TENSILE CREEP RATE OF A THIN SOLDER DISC BETWEEN RIGID PADS

1. The result

A butt joint is a disc of solder of radius R and thickness h, bonded on both faces to rigid pads and pulled along its axis by a force F. The mean axial stress is σ = F/(πR²), and the thickness strain rate is ε̇ = (dh/dt)/h. Let the solder be incompressible, and let it creep in simple shear at the engineering shear rate γ̇ = Bτ^n under a shear stress τ. If it does not slip on the pads and h ≪ R, then to leading order in h/R

    ε̇ = [2B/((n+2)R)] (h/2)^(n+1) [(3n+1)σ/(nR)]^n.   (1)

Collecting the powers of h and R gives the equivalent form

    ε̇ = [B/(n+2)] [(3n+1)σ/(2n)]^n (h/R)^(n+1).   (2)

The joint therefore has the same stress exponent n as the solder, and at a given mean stress its creep rate scales as (h/R)^(n+1).

2. Premises and conventions shared by both routes

Geometry. We use cylindrical coordinates r, θ, z with the origin at the centre of the disc. The solder fills 0 ≤ r ≤ R and −a ≤ z ≤ a, where a = h/2 is the half thickness. The aspect ratio is δ = h/R. An intermetallic layer counts as part of the rigid pad, so h is the thickness of the metal that creeps. The flow is axisymmetric and has no swirl, so the velocity has a radial component u(r, z) and an axial component w(r, z). All rates refer to the instant at which the solder has this cylindrical shape.

Stress and strain rate. Tension is positive, and we take σ > 0. The hydrostatic stress P is one third of the trace of the stress tensor σ_ij. The deviator s_ij is what remains when P is subtracted from each normal stress. The strain rate tensor D_ij is the symmetric part of the velocity gradient, and its nonzero components are

    D_rr = ∂u/∂r,   D_θθ = u/r,   D_zz = ∂w/∂z,
    D_rz = D_zr = (1/2)(∂u/∂z + ∂w/∂r).   (3)

The engineering shear rate is 2D_rz, and B is defined with respect to this rate.

Creep law. The solder is homogeneous, isotropic, free of voids and at a uniform temperature. It is in steady creep, with no elastic strain rate, and B > 0 and n ≥ 1 are constants. With repeated indices summed, define the equivalent shear stress and the equivalent shear rate by

    τ_e = (s_ij s_ij/2)^(1/2),   γ̇_e = (2 D_ij D_ij)^(1/2).

We extend the shear law to general stress states by the von Mises flow rule,

    D_ij = (B/2) τ_e^(n−1) s_ij,   so that   γ̇_e = B τ_e^n.   (4)

In simple shear τ_e = |τ|, and (4) returns γ̇ = Bτ^n for positive τ. The hydrostatic stress does not appear in (4), so it drives no creep.

Loads and boundaries. Inertia, weight and surface tension are left out. The rim r = R is free of traction. The pads move apart symmetrically and the solder sticks to them:

    u = 0   and   w = ±ε̇a   at z = ±a.   (5)

Volume conservation. Incompressibility means that the trace of D_ij vanishes:

    (1/r) ∂(ru)/∂r + ∂w/∂z = 0.   (6)

Define the radial flux per unit circumference, Q(r), as the integral of u over z from −a to a. Integrating (6) across the thickness and using (5) gives (1/r) d(rQ)/dr = −2ε̇a. The solution that is finite on the axis is

    Q(r) = −ε̇ a r.   (7)

The flux is negative: solder flows inward to supply the volume opened between the separating pads.

3. Route 1: local force balance

This route finds the stress at each point, turns it into a velocity profile with the creep law, and adds up the axial stress to obtain the force.

Step 1. Reduce the equilibrium equations.

Write τ for the shear stress σ_rz. Axisymmetric equilibrium in the radial and axial directions reads

    ∂P/∂r + ∂τ/∂z + ∂s_rr/∂r + (s_rr − s_θθ)/r = 0,
    ∂P/∂z + ∂s_zz/∂z + ∂τ/∂r + τ/r = 0.   (8)

We take as a premise that the fields vary over the length R in the radial direction and over the length h in the axial direction. By (7), u is of order ε̇R, and by (5), w is of order ε̇h. It follows that ∂u/∂z is of order ε̇/δ, the three normal strain rates are of order ε̇, and ∂w/∂r is of order ε̇δ.

The flow rule (4) makes all components of s_ij proportional to those of D_ij with one common factor. Consider the region in which ∂u/∂z is of order ε̇/δ, and let τ_s be the size of the shear stress there. In this region the normal components of the deviator are of order δτ_s, so to leading order τ_e = |τ| and the flow rule reduces to

    ∂u/∂z = B |τ|^(n−1) τ.   (9)

In the radial equation, ∂τ/∂z is of order τ_s/h, while the terms in s_rr and s_θθ are of order δτ_s/R = δ²τ_s/h. The shear gradient must then be balanced by ∂P/∂r, which makes P of order τ_s/δ. In the axial equation the three terms after ∂P/∂z are of order τ_s/R. Within this region P thus varies with z by an amount of order δτ_s, which is a fraction δ² of P itself.

To leading order P is there a function of r alone, and each of the three normal stresses equals P. We apply this description and (9) to the whole disc, on the premise that the zones outside the region do not change the total force at leading order. The equilibrium equations become

    ∂τ/∂z = G(r),   where G = −dP/dr.   (10)

The condition of zero radial stress at the rim becomes P(R) = 0.

Step 2. Find the shear stress.

Integrating (10) gives τ = Gz + C(r). Because u vanishes on both pads, the integral of the right side of (9) across the thickness must be zero. That integral increases strictly with C, and it vanishes for C = 0, where the integrand is odd in z. Hence C = 0 and

    τ = G(r) z.   (11)

Step 3. Find the velocity profile.

Take G > 0, a sign that the flux will confirm. For z ≥ 0, equations (9) and (11) give ∂u/∂z = B G^n z^n. Integrate from the pad, where u = 0, and use the fact that ∂u/∂z is odd in z to cover the lower half:

    u = −[B G^n/(n+1)] (a^(n+1) − |z|^(n+1)).   (12)

The integral of the last bracket across the thickness is 2a^(n+2)[1 − 1/(n+2)] = 2a^(n+2)(n+1)/(n+2). The flux is therefore

    Q = −2B G^n a^(n+2)/(n+2).   (13)

This flux is inward, as (7) requires. A negative G would reverse it, so the choice of sign was correct.

Step 4. Match the flux to the opening rate.

Equating (13) and (7) gives G^n = (n+2)ε̇r/(2B a^(n+1)). With G_R for the value of G at the rim,

    G(r) = G_R (r/R)^(1/n),
    G_R^n = (n+2) ε̇ R/(2B a^(n+1)).   (14)

Step 5. Integrate for the normal stress.

Since P(R) = 0, the value of P at radius r is the integral of G from r to R:

    P(r) = [n/(n+1)] G_R R [1 − (r/R)^((n+1)/n)].   (15)

The solder is in hydrostatic tension, which rises from zero at the rim to a maximum on the axis.

Step 6. Add up the force.

The axial stress on a pad is P, so F is the integral of 2πrP over r from 0 to R. Integrate by parts. The boundary term πr²P vanishes at both ends, and F becomes the integral of πr²G. With (14),

    F = π G_R R³/(3 + 1/n),   so   σ = n G_R R/(3n+1).   (16)

Thus G_R = (3n+1)σ/(nR). Solving the second line of (14) for the strain rate and inserting this value gives

    ε̇ = [2B/((n+2)R)] a^(n+1) [(3n+1)σ/(nR)]^n.

With a = h/2 this is equation (1).

4. Route 2: minimum dissipation

This route starts again from Section 2 and takes nothing from Section 3. It compares velocity fields by the power they dissipate, and it obtains the force from a power balance without solving for the stress distribution.

Step 1. Write the dissipation in terms of the velocity.

By (4), the power dissipated per unit volume is s_ij D_ij = τ_e γ̇_e. Introduce the exponent q = (n+1)/n, which lies in the range 1 < q ≤ 2. Eliminating τ_e = (γ̇_e/B)^(1/n), we find that a velocity field v dissipates the total power

    W[v] = B^(−1/n) ∫ γ̇_e^q dV,   (17)

where the integral covers the disc.

Call a field admissible if it is axisymmetric without swirl, incompressible, and equal to the pad velocities (5) on the pads. Every admissible field obeys (7), because (7) was derived from these properties.

Step 2. Balance the power.

Each pad moves at the speed ε̇a against the force F, and the free rim does no work. For the true field, the principle of virtual power equates the power supplied to the power dissipated:

    W[v] = 2Fε̇a = πR²h σ ε̇.   (18)

Step 3. Show that the true field minimises W.

Define the potential Φ = B^(−1/n) γ̇_e^q/q. Since ∂γ̇_e/∂D_ij = 2D_ij/γ̇_e, its derivative is ∂Φ/∂D_ij = 2τ_e D_ij/γ̇_e, which equals s_ij by (4). The rate γ̇_e is a norm of the tensor D, and its power q > 1 is therefore a convex function of D. A convex function lies on or above each of its tangent planes. If D belongs to the true field v and D′ to any admissible field v′, then at every point

    Φ(D′) − Φ(D) ≥ s_ij (D′_ij − D_ij).

Both strain rate tensors have zero trace, so s_ij on the right can be replaced by the full stress σ_ij. The true stress is in equilibrium. By the divergence theorem, the volume integral of the right side then equals the power of the surface tractions on the difference v′ − v. This power is zero, because the difference vanishes on the pads and the traction vanishes on the rim. The volume integral of Φ is W/q, so W[v′] ≥ W[v]. Combined with (18), this gives

    πR²h σ ε̇ = minimum of W over all admissible fields.   (19)

No assumption about h/R has been made up to here.

Step 4. Pass to the thin disc.

By (7), the radial velocity averaged over the thickness is −ε̇r/2, and it must fall to zero at the pads within a distance a. This forces a shear rate of order ε̇r/h, whereas the stretching rate imposed by the pads is ε̇. For h ≪ R we take as a premise that the minimum in (19) is unchanged at leading order when γ̇_e is replaced by |∂u/∂z|. The quantity to be minimised becomes

    W₀ = B^(−1/n) ∫ 2πr J(r) dr,   with   J(r) = ∫ |∂u/∂z|^q dz.   (20)

Here r runs from 0 to R, and z from −a to a. No radial derivative appears in (20), so J can be minimised at each radius separately, subject to no slip and to the flux (7).

Step 5. Bound J with Hölder's inequality.

Integrate the flux by parts. The boundary term zu vanishes on both pads, and (7) becomes

    ∫ z (∂u/∂z) dz = −Q = ε̇ a r.   (21)

The exponents n+1 and q are conjugate, since 1/(n+1) + 1/q = 1. Hölder's inequality applied to (21) gives

    ε̇ a r ≤ M^(1/(n+1)) J^(1/q),
    M = ∫ |z|^(n+1) dz = 2a^(n+2)/(n+2).

Raise both sides to the power q and use q/(n+1) = 1/n. The result is J ≥ (ε̇ar)^q M^(−1/n). The powers of a combine to a^(−1/n), and with 2a = h we obtain

    J ≥ (ε̇r)^q [(n+2)/h]^(1/n).   (22)

Step 6. Show that an admissible field reaches the bound.

Equality holds in Hölder's inequality when ∂u/∂z has the sign of z and |∂u/∂z|^q is proportional to |z|^(n+1). This means that |∂u/∂z| is proportional to |z|^n, and (21) fixes the constant of proportionality. With ζ = z/a,

    ∂u/∂z = (n+2) (ε̇r/h) sign(ζ) |ζ|^n.

This function is odd in z, so its integral can vanish on both pads. Integrating it gives u, and integrating (6) from w = 0 on the midplane gives w:

    u = −(ε̇r/2) [(n+2)/(n+1)] (1 − |ζ|^(n+1)),
    w = ε̇a [(n+2)ζ − sign(ζ) |ζ|^(n+2)]/(n+1).   (23)

At ζ = ±1 these expressions give u = 0 and w = ±ε̇a. The profiles found separately at each radius thus join into one admissible field, and the right side of (22) is the minimum of J.

Step 7. Integrate over the radius.

Insert the minimum of J into (20). The integral of r^(q+1) from 0 to R is R^(q+2)/(q+2), and q + 2 = (3n+1)/n. The least value of W₀ is

    W₀,min = [2πn/(3n+1)] [(n+2)/(Bh)]^(1/n) ε̇^q R^(q+2).   (24)

Set this equal to πR²hσε̇, as (19) requires, and divide by πR²hε̇. Since q − 1 = 1/n,

    σ = [2n/(3n+1)] [(n+2)ε̇/B]^(1/n) (R/h)^((n+1)/n).   (25)

Raising (25) to the power n and solving for the strain rate gives

    ε̇ = [B/(n+2)] [(3n+1)σ/(2n)]^n (h/R)^(n+1).

This is equation (2), and hence equation (1). Substituting (14) into (12) reproduces the radial velocity in (23), so the two routes agree on the flow field as well as on the rate.

5. What each route assumes

Both routes.

Both rest on Section 2: rigid pads, no slip, a free rim, axisymmetric flow without inertia, and a homogeneous, incompressible, void-free solder that obeys (4) with a single pair B and n. Both use the flux (7), and both need h ≪ R. Their agreement checks the algebra and the two ways of taking the thin limit. It does not test the premises that they share.

Route 1.

The first route makes its approximation in the local field equations. It assumes the length scales R and h, and from them it deduces that shear controls the creep rate and that the normal stresses are equal and uniform across the thickness.

Its own solution shows what else has to be assumed. By (11) and (14), the shear stress vanishes on the midplane and on the axis, so it cannot dominate the deviator there. At the rim, (11) gives the shear stress G_R z, whereas a free surface carries none: the reduced equations admit one rim condition, and it has been spent on P(R) = 0. Route 1 therefore assumes that the zones next to the midplane, the axis and the rim do not change the total force at leading order.

Inserting G_R from (16) into (15) and (11) gives two values of the thin-disc solution, its hydrostatic tension on the axis and its shear stress on the pad extrapolated to r = R, which we call τ_R:

    P(0) = (3n+1)σ/(n+1),
    τ_R = [(3n+1)/(2n)] (h/R) σ.   (26)

Route 2.

The second route needs a convex potential for the creep law, which Step 3 derived from (4). It assumes nothing about how the normal stress is distributed, and the free rim enters through the vanishing of the boundary power. Its one approximation concerns an integral: W is replaced by W₀ in the minimisation.

One side of this approximation can be proved. The field (23) is admissible at any aspect ratio, so its full dissipation is an upper bound on the minimum in (19). With ρ = r/R, the components (3) of this field give

    γ̇_e² = [(n+2)ε̇/δ]² (ρ² |ζ|^(2n) + c²),
    c = √3 δ (1 − |ζ|^(n+1))/(n+1).

The term c² comes from the three normal strain rates that were dropped in (20). Inserting γ̇_e into (17) and dividing by (24) gives the ratio

    K = (q+2)(n+2) ∫∫ ρ (ρ² ζ^(2n) + c²)^(q/2) dρ dζ,   (27)

where ρ and ζ each run from 0 to 1. By (19), the true mean stress at a given rate is at most K times the value (25). Write ε̇₀ for the thin-disc rate (1). Since (25) is proportional to ε̇^(1/n), the true rate at a given stress satisfies

    ε̇ ≥ ε̇₀/K^n.   (28)

With c set to zero, (27) equals 1, so K ≥ 1. Because q/2 ≤ 1, the inequality (x + y)^(q/2) ≤ x^(q/2) + y^(q/2) holds for non-negative x and y. Applying it to (27), with c ≤ √3 δ/(n+1), gives

    1 ≤ K ≤ 1 + (1/2)(q+2)(n+2) [√3 δ/(n+1)]^q.   (29)

Hence K tends to 1 as δ tends to zero, and the lower limit (28) tends to the thin-disc rate.

The other side remains a premise. If w is independent of r, then γ̇_e ≥ |∂u/∂z| at every point, and no such field dissipates less than (24). A field in which w depends on r can cancel part of ∂u/∂z with ∂w/∂r in the shear rate. Route 2 assumes that this cancellation does not lower the minimum at leading order.

6. A model SAC305 butt joint at 100 °C

We represent a SAC305 joint at 100 °C by a model solder with an assumed exponent n = 5 and an assumed shear rate γ̇_ref = 1 × 10⁻⁵ s⁻¹ at an assumed reference stress τ_ref = 10 MPa. These fix B = γ̇_ref/τ_ref^n. Temperature enters through B and n, and the numbers below belong to the model and are not properties of the alloy.

Take R = 2 mm, h = 100 µm and σ = 50 MPa, so that h/R = 0.050 and F = 628 N. Equation (1) gives ε̇₀ = 7.31 × 10⁻¹⁰ s⁻¹, and the pads separate at 7.31 × 10⁻⁵ nm/s. In the thin-disc solution, by (26), the hydrostatic tension on the axis is 133 MPa and τ_R is 4 MPa.

For comparison, load a free bar of the same model solder with the uniaxial stress σ. Its deviator has s_zz = 2σ/3 and s_rr = s_θθ = −σ/3, so τ_e = σ/√3. The flow rule (4) gives

    ε̇_bar = Bσ^n/3^((n+1)/2).   (30)

Dividing (2) by (30) removes both B and σ:

    ε̇₀/ε̇_bar = [3^((n+1)/2)/(n+2)] [(3n+1)/(2n)]^n (h/R)^(n+1).   (31)

The bar creeps at 0.00116 s⁻¹, and the ratio (31) is 6.32 × 10⁻⁷. The equivalent shear stress in the bar is 28.9 MPa, which exceeds τ_R, the largest shear stress of the thin-disc solution. In that solution the disc carries its load as hydrostatic tension, which drives no creep. The bar would match the rate of the joint at a stress of 2.88 MPa.

The table varies the thickness at the same R and σ. It lists the thin-disc rate (1), the ratio K from (27) and the lower limit (28).

    h (µm)  |  h/R  |  ε̇₀ (s⁻¹)  |  K  |  ε̇₀/K^n (s⁻¹)
    25  |  0.0125  |  1.79 × 10⁻¹³  |  1.005  |  1.74 × 10⁻¹³
    50  |  0.0250  |  1.14 × 10⁻¹¹  |  1.013  |  1.07 × 10⁻¹¹
    100  |  0.0500  |  7.31 × 10⁻¹⁰  |  1.034  |  6.18 × 10⁻¹⁰
    200  |  0.1000  |  4.68 × 10⁻⁸  |  1.088  |  3.07 × 10⁻⁸

The lower limit is 0.97 of the thin-disc rate for the thinnest joint and 0.65 of it for the thickest. Each doubling of the thickness multiplies the thin-disc rate by 2^(n+1), which is 64 for this model.

The plot below shows the thin-disc rate (1), the lower limit (28) and the rate (30) of the free bar against the thickness h, for the model solder with n = 5 at R = 2 mm and σ = 50 MPa. On the logarithmic axes the thin-disc rate is a straight line of slope n + 1, and it stays orders of magnitude below the rate of the bar over the whole range. The lower limit nearly coincides with this line for thin joints and falls further below it as h/R grows.

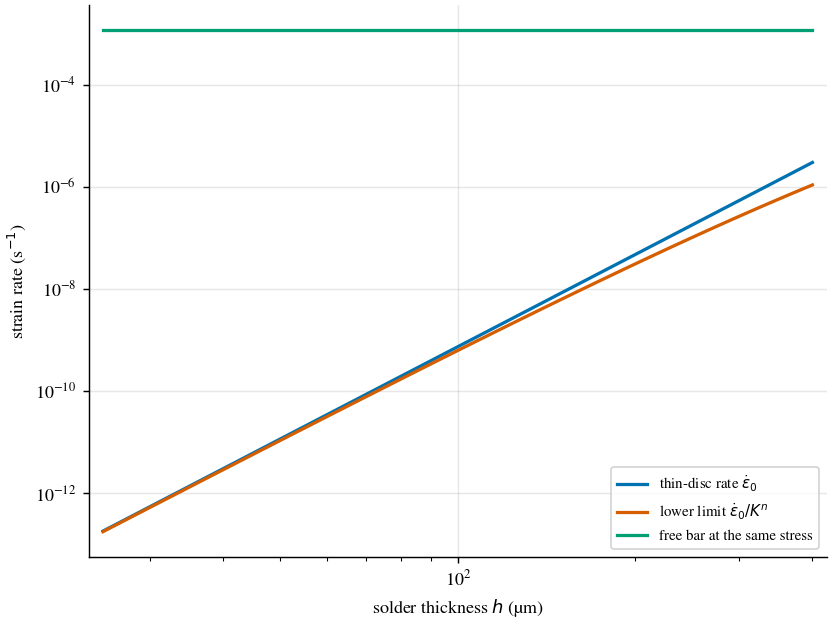

